Dear colleague,

A mask pixel that is restarted almost black can creep for hundreds of iterations although the image asks for it to be bright. The delay can be calculated in closed form, and it comes from the sigmoid that keeps the pixel between black and bright. Below I set this out as a problem with numbers for an EUV thin-mask run, followed by its full solution.

## The problem

**Mask and image.** Each pixel $j$ carries a variable $m_j$ between 0 (absorber) and 1 (bare reflector). In the thin-mask model its reflected amplitude, relative to that of the bare reflector, does not depend on angle and is

$$t_j=-\rho+(1+\rho)\,m_j .$$

The absorber thus reflects with relative amplitude $\rho$ and opposite sign. All lengths are at wafer scale. The light is scalar and comes from one source point, whose specular reflection passes through the centre of the pupil. The pupil is circular, free of aberration, in focus and of unit transmission. The image amplitude is the sum over pixels of side $a$,

$$E(\mathbf x)=a^2\sum_j h(\mathbf x-\mathbf x_j)\,t_j,\qquad h(\mathbf x)=\int_{|\mathbf f|<\mathrm{NA}/\lambda}e^{2\pi i\,\mathbf f\cdot\mathbf x}\,d^2f .$$

**Cost.** The amplitude is to be raised at the point $\mathbf x_0$, the centre of one particular pixel. The cost to be lowered is $F=-E(\mathbf x_0)$. It is a real number, because $h$ and all $t_j$ are real. As long as $E(\mathbf x_0)>0$, lowering $F$ raises the intensity $E^2$ there.

**Parametrisation and update.** The optimiser stores an unbounded, dimensionless number $\theta_j$ for each pixel, with

$$m_j=\frac{1}{1+e^{-s\theta_j}} .$$

One iteration lasts a time $\tau$ and changes every $\theta_j$ by $-\eta\,\partial F/\partial\theta_j$. The steepness $s$ and the step size $\eta$ are dimensionless.

**Data.** The run is a model calculation. Its absorber amplitude $\rho$ is an assumed value, and the other entries are conditions of the exercise.

| Quantity | Symbol | Value |
|---|---|---|
| Wavelength | $\lambda$ | 13.5 nm |
| Numerical aperture at the wafer | $\mathrm{NA}$ | 0.33 |
| Pixel side at wafer scale | $a$ | 2 nm |
| Relative absorber amplitude (assumed) | $\rho$ | 0.15 |
| Sigmoid steepness | $s$ | 5 |
| Pixel value at restart | $\varepsilon$ | 0.02 |
| Step size | $\eta$ | 0.5 |
| Duration of one iteration | $\tau$ | 4 s |

**Questions.** For the pixel centred at $\mathbf x_0$:

1. What is the gradient magnitude $G=-\partial F/\partial m$, and why does it stay constant during the run?
2. In the gradient-flow limit, how long does the pixel take to rise from $m=\varepsilon$ to $m=1/2$? How many iterations does the discrete optimiser need?
3. How is that time spent, and how does it grow as $\varepsilon\to0$?
4. The steepness is doubled at the restart. What happens to the time if the stored $m$ is kept, and what happens if the stored $\theta$ is kept?
5. How long does the rise take if the pixel is first lifted to a floor value $\varepsilon_1$ = 0.1, with the original steepness?

## Solution

### 1. The gradient

The amplitude $E(\mathbf x_0)$ is linear in every $m_j$. Its derivative with respect to one of them therefore contains none of them, and it stays fixed while the whole mask changes. For the pixel at $\mathbf x_0$ the kernel is taken at zero separation, where the exponential equals 1 and the integral is the area of the pupil disc in spatial frequency:

$$h(0)=\pi\,\frac{\mathrm{NA}^2}{\lambda^2}.$$

The factor $1+\rho$ is the amplitude swing between absorber and reflector. Hence

$$G=-\frac{\partial F}{\partial m}=(1+\rho)\,\pi\,\frac{\mathrm{NA}^2a^2}{\lambda^2}.$$

The kernel has the unit of an inverse area: $h(0)$ = 0.00188 nm$^{-2}$. Multiplied by the pixel area, 4 nm$^2$, and by the swing, 1.15, it gives the dimensionless gradient

$G$ = 0.00864.

The sign is favourable: $G>0$ means that a brighter pixel lowers the cost.

### 2. The time to reach one half

**From iterations to a flow.** A change of $-\eta\,\partial F/\partial\theta$ in each time $\tau$ becomes, in the limit of small steps at fixed $\eta/\tau$, the gradient flow

$$\frac{d\theta}{dt}=-\frac{\eta}{\tau}\frac{\partial F}{\partial\theta}.$$

The chain rule brings in the slope of the sigmoid. Differentiating its definition gives

$$\frac{dm}{d\theta}=\frac{s\,e^{-s\theta}}{(1+e^{-s\theta})^2}=s\,m(1-m).$$

With the driving rate $g=\eta G/\tau$, the stored variable therefore moves as

$$\frac{d\theta}{dt}=g\,s\,m(1-m).$$

The gradient $G$ and the step size $\eta$ are pure numbers, so $g$ has the unit of an inverse time. Here

$g$ = 0.5 × 0.00864 / (4 s) = 0.00108 s$^{-1}$.

What we want is the motion of $m$, and this takes the sigmoid slope a second time:

$$\frac{dm}{dt}=\frac{dm}{d\theta}\,\frac{d\theta}{dt}=s^2g\,m^2(1-m)^2 .$$

This square is the origin of the stall. One factor $m(1-m)$ weakens the gradient that reaches $\theta$. The other weakens the response of $m$ to a change of $\theta$.

**Integrating.** Separate the variables and integrate from $\varepsilon$ to $1/2$:

$$T=\frac{K(\varepsilon)}{s^2g},\qquad K(\varepsilon)=\int_\varepsilon^{1/2}\frac{dm}{m^2(1-m)^2}.$$

Since $1/[m(1-m)]=1/m+1/(1-m)$, squaring gives

$$\frac{1}{m^2(1-m)^2}=\frac1{m^2}+\frac1{(1-m)^2}+\frac2m+\frac2{1-m}.$$

An antiderivative is

$$A(m)=-\frac1m+\frac1{1-m}+2\ln\frac{m}{1-m}.$$

At $m=1/2$ its first two terms cancel and the logarithm vanishes, so $A(1/2)=0$ and $K(\varepsilon)=-A(\varepsilon)$. The rise time is

$$\boxed{T=\frac{1}{s^2g}\left[\frac1\varepsilon-\frac1{1-\varepsilon}+2\ln\frac{1-\varepsilon}{\varepsilon}\right]}$$

for $0<\varepsilon<1/2$ and constant $g>0$.

**A second route.** The same result follows from the stored variable, which guards against a lost sign. Put $u=s\theta$. Then $1/[m(1-m)]=(1+e^{-u})(1+e^{u})=2+2\cosh u$, and $du/dt=s^2g\,m(1-m)$. The pixel starts at $u=-U$ with $U=\ln[(1-\varepsilon)/\varepsilon]$ and reaches $m=1/2$ at $u=0$. Hence

$$T=\frac1{s^2g}\int_{-U}^{0}(2+2\cosh u)\,du=\frac{2U+2\sinh U}{s^2g}.$$

Because $2\sinh U=(1-\varepsilon)/\varepsilon-\varepsilon/(1-\varepsilon)=1/\varepsilon-1/(1-\varepsilon)$, this is the boxed formula.

**Numbers.** The three terms of the bracket are

- $1/\varepsilon$ = 50,
- $-1/(1-\varepsilon)$ = −1.02,
- $2\ln[(1-\varepsilon)/\varepsilon]$ = 7.78.

Their sum is $K$ = 56.76, a pure number. The denominator is $s^2g$ = 25 × 0.00108 s$^{-1}$ = 0.0270 s$^{-1}$. The rise time is therefore

$T$ = 2100 s, or 35.1 min.

**How many iterations?** Dividing by $\tau$ gives $T/\tau$ = 525.9. The real optimiser takes finite steps, so this number needs a bound on its error. Write $v(\theta)=g\,s\,m(1-m)$ for the flow speed. It increases with $\theta$ as long as $m<1/2$. Step $k$ has length $\tau v_k$, where $v_k$ is the speed at the start of the step.

The flow moves at least as fast as $v_k$ throughout that interval. It therefore covers the step, or the part of the last step that lies below $m=1/2$, in a time of at most $\tau$. If $N$ is the first iteration after which $m\ge1/2$, adding the steps gives $T\le N\tau$.

For the opposite bound, take the first $N-1$ steps, which all end below $m=1/2$. The flow speed in step $k$ is at most $v_{k+1}$, so the flow needs at least $\tau v_k/v_{k+1}$ for it. The time by which the flow is ahead of the optimiser in this step is at most

$$\tau\left(1-\frac{v_k}{v_{k+1}}\right)\le\tau\ln\frac{v_{k+1}}{v_k},$$

where the inequality $1-1/y\le\ln y$ for $y\ge1$ was used. The logarithms add up to that of the last speed over the first. The last speed is below the value $gs/4$ at $m=1/2$, and the first is $gs\,\varepsilon(1-\varepsilon)$. Together,

$$\frac T\tau\le N<\frac T\tau+1+\ln\frac{1}{4\varepsilon(1-\varepsilon)} .$$

The logarithm equals 2.55. The iteration count thus lies between 525.9 and 529.4. The flow formula can be used for this run with an error of a few iterations.

### 3. Where the time goes

Compare the speed of the pixel at the two ends of the rise. At the restart it is

$s^2g\,\varepsilon^2(1-\varepsilon)^2$ = 1.04 × 10⁻⁵ s$^{-1}$,

and at $m=1/2$ it is

$s^2g/16$ = 0.00169 s$^{-1}$.

The image gradient $G$ is the same at both ends. The difference in speed comes from the sigmoid.

The antiderivative also gives the time between any two values below one half. Between $m_1$ and a larger $m_2$ it is $[K(m_1)-K(m_2)]/(s^2g)$. The first doubling, from $\varepsilon$ to $2\varepsilon$, takes

$[K(\varepsilon)-K(2\varepsilon)]/(s^2g)$ = 980 s,

which is 46.6 percent of the whole rise. Conversely, solving $K(m)=K(\varepsilon)/2$ shows that after half the rise time the pixel has reached $m$ = 0.0431. If you plot $m$ against iteration number, you should therefore expect a long flat start followed by a steep climb, with no change in the image gradient between them.

For the limit of a nearly binary restart, multiply the bracket by $\varepsilon$:

$$\varepsilon K(\varepsilon)=1-\frac{\varepsilon}{1-\varepsilon}+2\varepsilon\ln\frac{1-\varepsilon}{\varepsilon}\;\longrightarrow\;1\qquad(\varepsilon\to0),$$

because $\varepsilon\ln(1/\varepsilon)\to0$. The leading law is

$$T\simeq\frac{1}{s^2g\,\varepsilon}.$$

In this limit, a pixel restarted ten times closer to black takes ten times as long. For our restart value, $\varepsilon K$ = 1.14. The leading law alone gives 1850 s, against 2100 s from the full formula.

### 4. Doubling the steepness

The prefactor $1/s^2$ suggests that a steeper sigmoid cures the stall. Whether it does depends on what is carried across the restart.

**The mask value is kept.** If $m=\varepsilon$ is held fixed and $\theta$ is recomputed from it with the new steepness, then $K(\varepsilon)$ is unchanged and $s^2$ grows by a factor of 4. The rise takes one quarter of the former time, 526 s.

**The stored variable is kept.** The stored value is

$$\theta_0=-\frac1s\ln\frac{1-\varepsilon}{\varepsilon},$$

here $\theta_0$ = −0.778. With steepness $2s$ the same $\theta_0$ represents a different pixel. From the sigmoid, $m/(1-m)=e^{s\theta}$, so doubling $s$ squares this ratio:

$$\frac{\varepsilon_2}{1-\varepsilon_2}=\left(\frac{\varepsilon}{1-\varepsilon}\right)^2,\qquad \varepsilon_2=\frac{\varepsilon^2}{\varepsilon^2+(1-\varepsilon)^2}.$$

The pixel jumps from 0.02 to $\varepsilon_2$ = 4.16 × 10⁻⁴ before the first iteration. The bracket rises to $K(\varepsilon_2)$ = 2417, and the new time is

$$T_2=\frac{K(\varepsilon_2)}{4s^2g},$$

which evaluates to 2.24 × 10⁴ s. This is 10.6 times the original rise time. The gain of 4 from the prefactor is outweighed by the darker starting value.

The pixel value $\varepsilon$ before the steepness is changed is varied in the plot of the rise time, with the original steepness $s$ = 5 and the driving rate $g$ = 0.00108 s$^{-1}$ held fixed. Keeping $m$ shortens the rise by the same factor everywhere, whereas keeping $\theta$ lengthens it for dark pixels and shortens it only above the crossing at $\varepsilon$ ≈ 0.16.

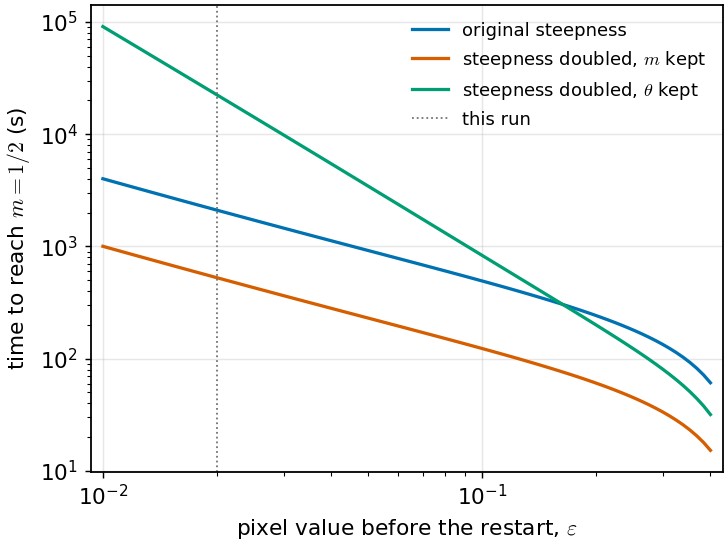

When you change $s$ between runs, carry over $m$ and recompute

$$\theta=\frac{1}{s_{\text{new}}}\ln\frac{m}{1-m}.$$

This leaves the mask, and hence the image at the restart, unchanged.

### 5. Lifting the pixel to a floor

With the original steepness and the pixel reset to $\varepsilon_1$ = 0.1, the bracket is $K(\varepsilon_1)$ = 13.3. The rise time becomes

$T_1=K(\varepsilon_1)/(s^2g)$ = 492 s,

shorter than before by a factor of 4.27.

The reset changes the image amplitude at once. For the pixel at $\mathbf x_0$ the change is $G(\varepsilon_1-\varepsilon)$ = 6.91 × 10⁻⁴, in the wanted direction. If another pixel $j$ is lifted in the same way, it changes $E(\mathbf x_0)$ by

$$a^2(1+\rho)\,h(\mathbf x_0-\mathbf x_j)(\varepsilon_1-\varepsilon),$$

which can have either sign. Its magnitude is at most $G(\varepsilon_1-\varepsilon)$, because the exponential in $h$ has modulus 1 and so $|h(\mathbf x)|\le h(0)$. You can therefore bound the disturbance before you apply a floor: it is no larger than the number of lifted pixels times $G(\varepsilon_1-\varepsilon)$.

## Results for your run

| Restart | Starting $m$ | Steepness | Time to $m=1/2$ |
|---|---|---|---|
| As specified | 0.02 | 5 | 2100 s |
| Steepness doubled, $m$ kept | 0.02 | 10 | 526 s |
| Steepness doubled, $\theta$ kept | 4.16 × 10⁻⁴ | 10 | 2.24 × 10⁴ s |
| Pixel lifted to the floor | 0.1 | 5 | 492 s |

These times belong to the model with the assumed $\rho$ and a cost linear in the image amplitude. A different $\rho$ changes $G$, and all four times scale as $1/G$, so the ratios between them remain the same.

For a slow pixel in your log, record $\partial F/\partial m$ beside $\partial F/\partial\theta$. The two differ by the factor $s\,m(1-m)$, which is 0.0980 at your restart and 1.25 at $m=1/2$. A small $\partial F/\partial\theta$ can therefore coexist with an image gradient that still asks for a brighter pixel.